# Correcting a scratch fraction for classifier errors

## 1. Model and conventions

An optical inspection after polishing delivers $m$ images, each showing one defect. A classifier labels each image "scratch" or "other". The quantity wanted is the fraction of the defects that are polishing scratches.

For image $i$, let $X_i=1$ if the defect is a scratch and $X_i=0$ otherwise. Let $Y_i=1$ if the label is "scratch" and $Y_i=0$ otherwise. The $Y_i$ are observed and the $X_i$ are hidden.

**Premises.**

- **P1.** The $X_i$ are independent, with $P(X_i=1)=q$.
- **P2.** Given the true classes, the labels are independent, with $P(Y_i=1\mid X_i=1)=s$ and $P(Y_i=1\mid X_i=0)=f$ for every image.
- **P3.** The rates $s$ and $f$ are known constants, independent of $q$, with $0<f<s<1$.

**Notation.**

| Symbol | Meaning |
|---|---|
| $d=s-f$ | separation of the two labelling rates |
| $r=P(Y_i=1)$ | expected labelled fraction |
| $J=\sum_i X_i$ | number of true scratches in the sample |
| $K=\sum_i Y_i$ | number of "scratch" labels in the sample |
| $\hat r=K/m$ | observed labelled fraction |

A hat marks a quantity computed from the labels. An estimator of $q$ is *unbiased* if its mean equals $q$ for every $q$ in $[0,1]$.

**Numerical model.** The assumed values are $s=0.85$, $f=0.10$ and $q=0.20$, so that $d=0.75$. All numerical results below belong to this model.

## 2. One image: two classes, two labels

The smallest model has $m=1$ and four outcomes.

| True class | Label | Probability | Value |
|---|---|---|---|
| other | other | $(1-q)(1-f)$ | 0.720 |
| other | scratch | $(1-q)f$ | 0.080 |
| scratch | other | $q(1-s)$ | 0.030 |
| scratch | scratch | $qs$ | 0.170 |

Sum over the hidden class:

$$
\begin{pmatrix}1-r\\ r\end{pmatrix}
=C\begin{pmatrix}1-q\\ q\end{pmatrix},
\qquad
C=\begin{pmatrix}1-f&1-s\\ f&s\end{pmatrix}.
$$

Columns of $C$ are true classes and rows are labels, both in the order 0, 1. The second row reads

$$
r=qs+(1-q)f=f+dq. \tag{1}
$$

Since $\det C=s-f=d$ is nonzero by P3, the map can be inverted:

$$
q=\frac{r-f}{s-f}. \tag{2}
$$

For $s=f$, equation (1) would give $r=f$ at every $q$, and the labels would not determine $q$.

### Bias of the raw label

The mean label differs from $q$ by

$$
b=r-q=(1-q)f-q(1-s)=(1-d)(q_*-q),
\qquad q_*=\frac{f}{1-d}. \tag{3}
$$

False alarms add $(1-q)f$ and missed scratches remove $q(1-s)$. The two cancel at $q=q_*$. The raw fraction is too high on average below $q_*$ and too low above it.

In the model, $r=0.250$, $b=0.050$ and $q_*=0.400$.

### The unbiased estimator

An estimator from one label is a pair of numbers: $g_0$ if $Y=0$ and $g_1$ if $Y=1$. Its mean is linear in $q$, so it is unbiased precisely when it is right at $q=0$ and at $q=1$:

$$
(1-f)g_0+fg_1=0,
\qquad
(1-s)g_0+sg_1=1.
$$

The determinant of this system is $d$, so the solution is unique:

$$
g_0=-\frac{f}{d},
\qquad
g_1=\frac{1-f}{d},
\qquad\text{that is,}\qquad
\hat q=\frac{Y-f}{d}.
$$

This is equation (2) with the observed label in place of $r$.

By P3, $g_0<0$ and $g_1>1$. Unbiasedness therefore forces values outside $[0,1]$. In the model, $g_0=-0.1333$ and $g_1=1.2000$.

### Its variance

The two values differ by $1/d$ and occur with probabilities $1-r$ and $r$. Hence

$$
\operatorname{Var}\hat q=r(1-r)(g_1-g_0)^2=\frac{r(1-r)}{d^2}. \tag{4}
$$

Inserting (1) and expanding gives the identity

$$
r(1-r)=d^2q(1-q)+qs(1-s)+(1-q)f(1-f).
$$

The variance thus splits into two parts:

$$
\frac{r(1-r)}{d^2}=q(1-q)+w(q),
\qquad
w(q)=\frac{qs(1-s)+(1-q)f(1-f)}{d^2}. \tag{5}
$$

The first part is the variance of the hidden class $X$. The second is the variance of $\hat q$ at fixed $X$, averaged over $X$, and is the contribution of the classifier.

In the model the parts are 0.1600 and 0.1733, and their sum is 0.3333.

## 3. Two images: three counts

With $m=2$ the dependence on sample size appears. The sixteen outcomes of $(X_1,Y_1,X_2,Y_2)$ are grouped by the counts $J$ and $K$, each 0, 1 or 2.

By P1, $J$ has the probabilities $(1-q)^2$, $2q(1-q)$ and $q^2$. By P2, the matrix $T_{kj}=P(K=k\mid J=j)$ is

$$
T=\begin{pmatrix}
(1-f)^2&(1-s)(1-f)&(1-s)^2\\
2f(1-f)&s(1-f)+f(1-s)&2s(1-s)\\
f^2&sf&s^2
\end{pmatrix},
\qquad \det T=d^3.
$$

Applying $T$ to the distribution of $J$ gives the probabilities $(1-r)^2$, $2r(1-r)$ and $r^2$ for $K$.

### The unbiased estimator

Let the estimator take the value $h_k$ when $K=k$. Write the target as

$$
q=0\cdot(1-q)^2+\tfrac12\cdot 2q(1-q)+1\cdot q^2.
$$

The three polynomials in $q$ are linearly independent. Unbiasedness therefore requires

$$
\sum_{k=0}^{2}h_kT_{kj}=\frac j2,
\qquad j=0,1,2.
$$

Each column of $T$ sums to 1, and column $j$ has the mean count $js+(2-j)f=2f+jd$. So

$$
h_k=\frac{k/2-f}{d}
$$

solves all three equations. It is the unique solution because $\det T\neq0$.

| $k$ | $P(K=k)$ | Value | $\hat r$ | $\hat q=h_k$ |
|---|---|---|---|---|
| 0 | $(1-r)^2$ | 0.5625 | 0 | -0.1333 |
| 1 | $2r(1-r)$ | 0.3750 | 1/2 | 0.5333 |
| 2 | $r^2$ | 0.0625 | 1 | 1.2000 |

The weighted mean of the last column is 0.2000, the assumed $q$.

Clipping to $[0,1]$ replaces $h_0$ by 0 and $h_2$ by 1. In the model this raises the mean to 0.2625, so the clipped estimator is biased.

### Its variance

By (2), $h_k-q=(k/2-r)/d$. The three terms give

$$
\begin{aligned}
d^2\operatorname{Var}\hat q
&=(1-r)^2r^2+2r(1-r)\left(\tfrac12-r\right)^2+r^2(1-r)^2\\
&=2r(1-r)\left[r(1-r)+\left(\tfrac12-r\right)^2\right].
\end{aligned}
$$

The bracket equals $1/4$, so

$$
\operatorname{Var}\hat q=\frac{r(1-r)}{2d^2}. \tag{6}
$$

This is half the one-image variance (4).

### Variance at a fixed true count

Each column of $T$ gives the distribution of $\hat q$ for a fixed pair of defects.

| $j$ | Mean of $\hat q$ | Variance of $\hat q$ | Value |
|---|---|---|---|
| 0 | 0 | $f(1-f)/(2d^2)$ | 0.0800 |
| 1 | 1/2 | $[s(1-s)+f(1-f)]/(4d^2)$ | 0.0967 |
| 2 | 1 | $s(1-s)/(2d^2)$ | 0.1133 |

Averaged over $J$, these variances give $w(q)/2=0.0867$. The conditional mean $J/2$ has the variance $q(1-q)/2=0.0800$. By the law of total variance the two add up to (6), which is 0.1667.

## 4. Any number of images

By P1 and P2 the labels are independent, each equal to 1 with probability $r$. Thus $K$ is binomial, with mean $mr$ and variance $mr(1-r)$. Subtracting $f$ from $K/m$ leaves its variance unchanged, and dividing by $d$ divides the variance by $d^2$.

**Result.** Under P1–P3,

$$
\boxed{\;
\hat q=\frac{\hat r-f}{s-f},
\qquad
E[\hat q]=q,
\qquad
\operatorname{Var}\hat q=\frac{r(1-r)}{m(s-f)^2}
\;} \tag{7}
$$

with $r=f+(s-f)q$. Setting $m=1$ gives (4), and $m=2$ gives (6).

The table compares (7) with the direct sum $\sum_k P(K=k)\,(\hat q-q)^2$. The first two rows use the distributions of Sections 2 and 3, and the last uses the binomial distribution. The last two columns are the parts defined in (5).

| $m$ | Direct sum | Formula (7) | $q(1-q)/m$ | $w(q)/m$ |
|---|---|---|---|---|
| 1 | 0.33333 | 0.33333 | 0.16000 | 0.17333 |
| 2 | 0.16667 | 0.16667 | 0.08000 | 0.08667 |
| 250 | 0.00133 | 0.00133 | 0.00064 | 0.00069 |

### Estimating the variance

The variance in (7) contains the unknown $r$. Replacing it by $\hat r$ introduces a bias, since

$$
E[\hat r(1-\hat r)]=r-r^2-\frac{r(1-r)}{m}=\frac{m-1}{m}\,r(1-r).
$$

For $m\ge2$, an unbiased estimate of the variance is therefore

$$
\hat V=\frac{\hat r(1-\hat r)}{(m-1)d^2}. \tag{8}
$$

In the two-image model, $\hat V=1/(4d^2)$ for $K=1$ and $\hat V=0$ otherwise. Its mean is $2r(1-r)/(4d^2)$, in agreement with (6).

### Lower bound on the variance

A label sequence with $K$ ones has the probability $L=r^K(1-r)^{m-K}$. This is positive and smooth in $q$ on a finite set of outcomes, so the Cramér–Rao inequality applies for $0<q<1$. The score and the Fisher information are

$$
\frac{\partial\ln L}{\partial q}=\frac{d\,(K-mr)}{r(1-r)},
\qquad
\mathcal I=E\!\left[\left(\frac{\partial\ln L}{\partial q}\right)^{2}\right]=\frac{md^2}{r(1-r)}.
$$

The variance in (7) equals $1/\mathcal I$. No unbiased estimator built from these $m$ labels has a smaller variance.

### A fixed set of defects

Suppose the target is the fraction $x=J/m$ among the $m$ imaged defects themselves. Condition on their true classes, so that P1 is not needed.

By P2, $K$ is then the sum of two independent binomial counts: $J$ trials at rate $s$ and $m-J$ trials at rate $f$. Adding their means and their variances gives

$$
E[\hat q\mid J]=x,
\qquad
\operatorname{Var}(\hat q\mid J)=\frac{Js(1-s)+(m-J)f(1-f)}{m^2d^2}=\frac{w(x)}{m}. \tag{9}
$$

For $m=2$ this reproduces the last table of Section 3.

The same estimator thus serves two targets. Its variance is (7) for the process fraction $q$, and (9) for the fraction $x$ of the fixed set. Since $w$ is linear in its argument, $w(\hat q)/m$ is an unbiased estimate of (9).

## 5. Consequences for an inspection plan

### A worked reading

Take a sample of $m=250$ images, of which $K=70$ are labelled "scratch". Then

$$
\hat r=0.280,
\qquad
\hat q=0.240.
$$

Define the standard error as the square root of the estimated variance. For the process fraction, (8) gives 0.0379. For the fraction among these defects, (9) gives 0.0265.

### Sample size

By (7), a standard deviation of at most $\sigma$ requires

$$
m\ge\frac{r(1-r)}{d^2\sigma^2}.
$$

With the true classes observed, the requirement would be $m\ge q(1-q)/\sigma^2$. By (5), the ratio of the two bounds is $1+w(q)/[q(1-q)]$, which is 2.08 in the model.

For a target $\sigma=0.03$, the plan needs 371 classified images, against 178 with known classes.

### When the correction lowers the error

The raw fraction $\hat r$, used as an estimate of $q$, has the mean squared error $b^2+r(1-r)/m$. The corrected fraction has the mean squared error (7). For $b\neq0$, the corrected one is smaller when

$$
m>\frac{r(1-r)}{b^2}\left(\frac1{d^2}-1\right). \tag{10}
$$

In the model this holds from $m=59$ onward. For smaller samples, the variance added by the correction exceeds the squared bias it removes.

Condition (10) marks the crossing of the two mean squared errors, plotted against $m$ for $s=0.85$, $f=0.10$ and $q=0.20$. The error of the raw fraction levels off at $b^2=0.0025$, while that of the corrected fraction keeps falling as $1/m$. The corrected curve lies above $q(1-q)/m$, the variance with known classes, by the same factor 2.08 at every $m$.

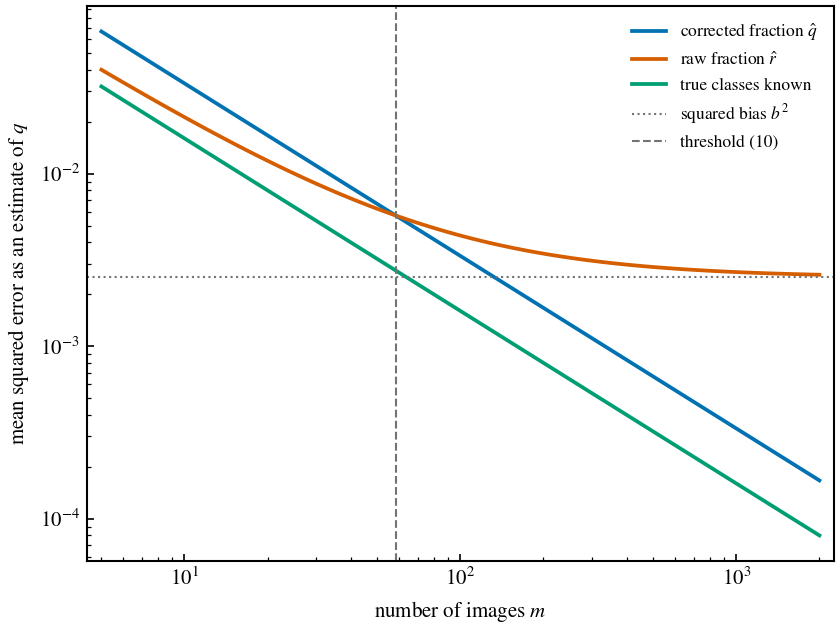

### Acceptance number

Accept a lot if $\hat q\le q_L$, where $q_L$ is the limit on the scratch fraction. Since $d>0$, this is the rule $K\le c$ with

$$
c=\lfloor m(f+dq_L)\rfloor .
$$

For a lot whose defects obey P1, the acceptance probability is

$$
P_a(q)=\sum_{k=0}^{c}\binom mk r^k(1-r)^{m-k},
\qquad r=f+dq.
$$

Take $m=250$ and $q_L=0.25$. The corrected rule has $c=71$. The raw rule $\hat r\le q_L$ has the acceptance number $\lfloor mq_L\rfloor=62$.

| True $q$ | $r$ | $P_a$, corrected rule | $P_a$, raw rule |
|---|---|---|---|
| 0.15 | 0.2125 | 0.997 | 0.924 |
| 0.20 | 0.2500 | 0.904 | 0.505 |
| 0.25 | 0.2875 | 0.483 | 0.094 |
| 0.30 | 0.3250 | 0.093 | 0.005 |

The raw rule is equivalent to $\hat q\le(q_L-f)/d=0.20$. It enforces a tighter limit than the stated one, because $q_L<q_*$. The worked reading is accepted by the corrected rule and rejected by the raw rule.

### Wrong rates in the correction

Keep P1 and P2, but compute $\hat q'=(\hat r-f')/(s'-f')$ with fixed values $s'>f'$ in place of the true rates. Equation (1) gives

$$
E[\hat q']-q=\frac{q(s-s')+(1-q)(f-f')}{s'-f'}. \tag{11}
$$

An error in $f$ enters with the weight $1-q$, and an error in $s$ with the weight $q$. For $q<1/2$, an error in the false-alarm rate therefore contributes more than an equal error in $s$.

With $s'=s$ and an assumed $f'=0.08$, the bias in the model is 0.0208. Equation (11) does not contain $m$, so inspecting more images does not reduce this bias.